Bow and clamped stress of a silicon wafer heated from below

A wafer lies on a hot susceptor in an epitaxy reactor. Heat enters the lower face and leaves through the upper one, so the lower face is hotter by ΔT. I want two things: the curvature the wafer takes when nothing holds it, and the stress it carries when it is kept flat.

Setup and signs

The wafer has thickness h and radius R. I put x and y in its mid-plane and z upward, so −h/2 ≤ z ≤ h/2. The temperature is uniform over each plane of constant z and linear in between:

T(z) = Tₘ − ΔT z/h, with ΔT = T(−h/2) − T(h/2) > 0.

My reference state is the flat, stress-free wafer at the uniform temperature Tₘ. Strains count from there, so the overall expansion up to Tₘ is already included. With a linear expansion coefficient α that is constant over the drop and equal in all directions, the thermal strain is

e(z) = α(T − Tₘ) = −κ₀z, where κ₀ = αΔT/h.

Tension is positive. The curvature is κ = ∂²w/∂x² of the mid-plane, where w is the upward displacement; it is positive when the rim stands above the centre.

The wafer is a (001) cut with x, y, z along the cube axes. E and ν are Young's modulus and Poisson's ratio for pulling along a cube axis, and G is the shear modulus in these axes. Hooke's law for the elastic strain (total minus thermal) reads

ε_xx − e = [σ_xx − ν(σ_yy + σ_zz)]/E, and cyclically; γ_xy = τ_xy/G, and likewise for the other shears.

An isotropic plate is the special case G = E/[2(1 + ν)]. I take E > 0, G > 0 and −1 < ν < 1/2, which makes the elastic energy positive for every nonzero elastic strain.

Claim

Free wafer: κ = αΔT/h in every in-plane direction, with zero stress.
Wafer kept flat, but free to expand in its plane: surface stresses ±EαΔT/[2(1 − ν)], tension on the cool upper face and compression on the hot lower face.

Route A: displacement fields and superposition

I first ask whether the wafer can follow its thermal strain everywhere. If it can, the elastic strain and the stress vanish. The conditions are

ε_xx = ε_yy = ε_zz = −κ₀z, all shear strains zero.

Integrating the first two gives u = −κ₀xz and v = −κ₀yz, where I leave out rigid motions. The third gives w = −κ₀z²/2 + f(x, y). The shear conditions then fix f:

γ_xz = ∂u/∂z + ∂w/∂x = −κ₀x + ∂f/∂x = 0,
γ_yz = ∂v/∂z + ∂w/∂y = −κ₀y + ∂f/∂y = 0.

So f = κ₀(x² + y²)/2, with the centre held at w = 0. The remaining shear γ_xy = ∂u/∂y + ∂v/∂x is zero as well. The displacement is

u = −κ₀xz, v = −κ₀yz, w = κ₀(x² + y² − z²)/2.

This field has no stress, hence no traction on any face, and it satisfies equilibrium. By Kirchhoff's uniqueness theorem of linear elasticity it is the solution for the free wafer, up to a rigid motion. Its mid-plane is a shallow bowl of curvature κ₀ = αΔT/h. The rim stands above the centre by

δ = κ₀R²/2 = αΔT R²/(2h).

Now I press the bowl flat. Temperature has done its part, so I add an isothermal field whose mid-plane deflection is −κ₀(x² + y²)/2. I try

u′ = κ₀xz, v′ = κ₀yz, w′ = −κ₀(x² + y²)/2 − νκ₀z²/(1 − ν).

Its shear strains vanish, and its normal strains are

ε′_xx = ε′_yy = κ₀z, ε′_zz = −2νκ₀z/(1 − ν).

With σ_xx = σ_yy = σ and σ_zz = 0, Hooke's law requires (1 − ν)σ/E = κ₀z and ε′_zz = −2νσ/E. Both hold with

σ(z) = Eκ₀z/(1 − ν).

This stress depends on z alone and acts in the plane, so equilibrium holds inside and the two large faces are free of traction. The rim carries the radial traction σ(z). Its net force is zero, because σ is odd in z, and its moment per unit length of rim is

m = ∫ σz dz = Eκ₀h³/[12(1 − ν)], taken from −h/2 to h/2.

This is the moment that the clamp has to supply. The free bowl was stress-free, so σ(z) is the whole stress. At the faces

σ(±h/2) = ±Eκ₀h/[2(1 − ν)] = ±EαΔT/[2(1 − ν)].

Route B: minimum of the elastic energy

Here I start from plate kinematics and solve no equilibrium equation. Let the mid-plane have strains a, b and shear c, and curvatures κx, κy and twist κxy; all may vary with x and y. Normals to the mid-plane stay straight and perpendicular to it, so

ε_xx = a − κx z, ε_yy = b − κy z, γ_xy = c − 2κxy z.

Subtracting e = −κ₀z leaves the elastic strains

p = a − (κx − κ₀)z, q = b − (κy − κ₀)z.

For σ_zz = 0 the energy per volume is

W = E(p² + q² + 2νpq)/[2(1 − ν²)] + Gγ_xy²/2.

I integrate over the thickness. Terms odd in z drop out, and ∫ z² dz = h³/12. The energy per area is

U = E/[2(1 − ν²)] · { h(a² + b² + 2νab) + (h³/12)[(κx − κ₀)² + (κy − κ₀)² + 2ν(κx − κ₀)(κy − κ₀)] } + (G/2)(hc² + h³κxy²/3).

Each quadratic form is positive unless its arguments vanish, since

p² + q² + 2νpq = (1 + ν)(p + q)²/2 + (1 − ν)(p − q)²/2.

Free wafer. The lowest value is U = 0, reached for a = b = c = κxy = 0 and κx = κy = κ₀. These constants belong to the mid-plane shape w = κ₀(x² + y²)/2 without in-plane displacement, so the wafer can reach the minimum at every point at once. Zero energy means zero elastic strain, hence no stress. The curvature is again αΔT/h.

Flat wafer. Now κx = κy = κxy = 0 is imposed, while a, b and c remain free. The minimum lies at a = b = c = 0, which leaves p = q = κ₀z and the stored energy

U = Eκ₀²h³/[12(1 − ν)].

The stress is the derivative of W with respect to its strain:

σ_xx = ∂W/∂p = E(p + νq)/(1 − ν²) = Eκ₀z/(1 − ν),

and σ_yy is the same. At z = ±h/2 this gives ±EαΔT/[2(1 − ν)], as in route A.

The same minimisation covers a wafer held at a common curvature κ in both directions. Then p = q = (κ₀ − κ)z, and the upper face carries Eh(κ₀ − κ)/[2(1 − ν)]. Taking out half of the free bow therefore costs half of the full clamped stress.

The stress is zero at the mid-plane in all three profiles. They show σ_xx = σ_yy through the thickness, in units of the full clamped surface stress EαΔT/[2(1 − ν)], for a wafer held flat, at half its free curvature and at its free curvature, with ΔT and h fixed. The flatter the wafer is held, the steeper the profile, with tension towards the cool upper face and compression towards the hot lower one.

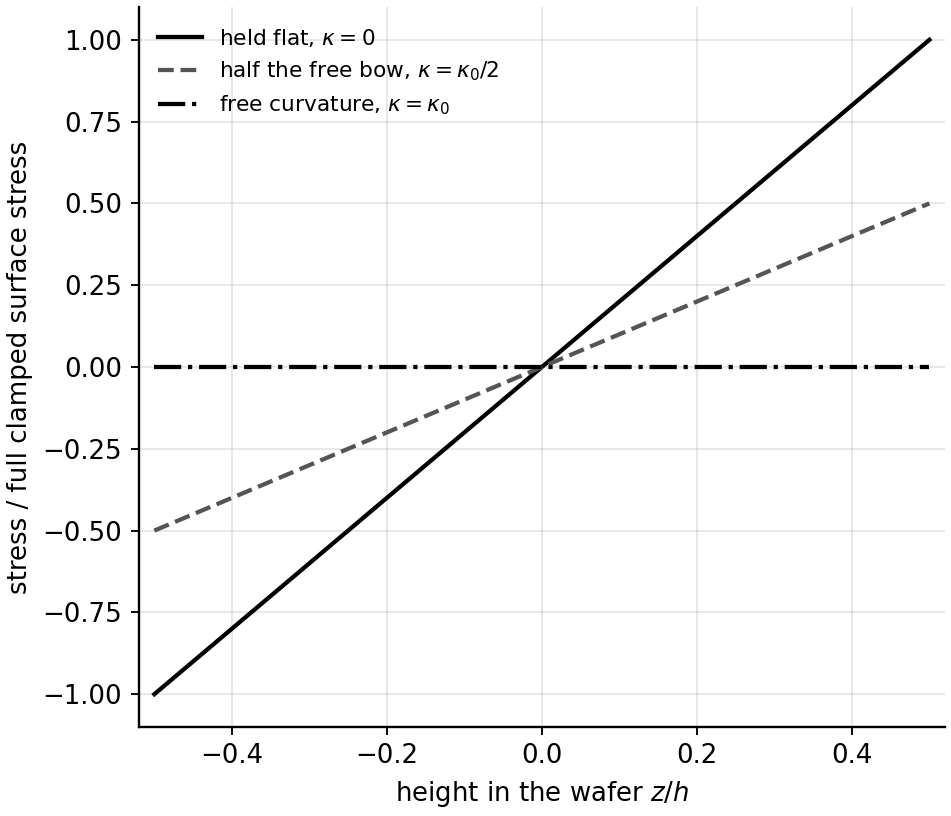

What each route assumes

Both routes use small strains and slopes, a linear temperature profile without lateral variation, constant α, E and ν across the drop, and equal expansion in all directions. Both leave out the weight of the wafer. In both, the clamp blocks bending but leaves the mean in-plane expansion free.

Route A makes no assumption about how normals move; straight, perpendicular normals come out of its fields. It needs the uniqueness theorem, and for the flat state it needs a rim traction distributed as σ(z).

Route B assumes straight, perpendicular normals and σ_zz = 0 from the start. It also needs the principle of minimum energy. It prescribes the flat shape instead of the rim traction, with a support that does no work against in-plane sliding.

Numbers for a model wafer

I take faces at 1402 K and 1398 K, thickness 0.775 mm and radius 150 mm. For the hot wafer I assume α = 4 × 10⁻⁶ 1/K. The compiled elastic constants are C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated); I assume that they hold at the wafer temperature. Inverting the cubic stiffness matrix gives

E = (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/(C₁₁ + C₁₂) = 130 GPa,
ν = C₁₂/(C₁₁ + C₁₂) = 0.279,
E/(1 − ν) = C₁₁ + C₁₂ − 2C₁₂²/C₁₁ = 180 GPa.

With ΔT = 4 K the model wafer has

free curvature κ₀ = 0.0206 1/m,
rim height above the centre δ = 0.232 mm,
slope at the rim κ₀R = 0.00310,
surface stress when kept flat = ±1.44 MPa.

At fixed ΔT, a wafer of twice the thickness has half the bow and the same clamped stress. At fixed upward heat flux J the scaling changes. Fourier's law with constant conductivity λ gives ΔT = Jh/λ, so κ₀ = αJ/λ no longer contains the thickness, while the clamped surface stress EαJh/[2λ(1 − ν)] grows in proportion to it.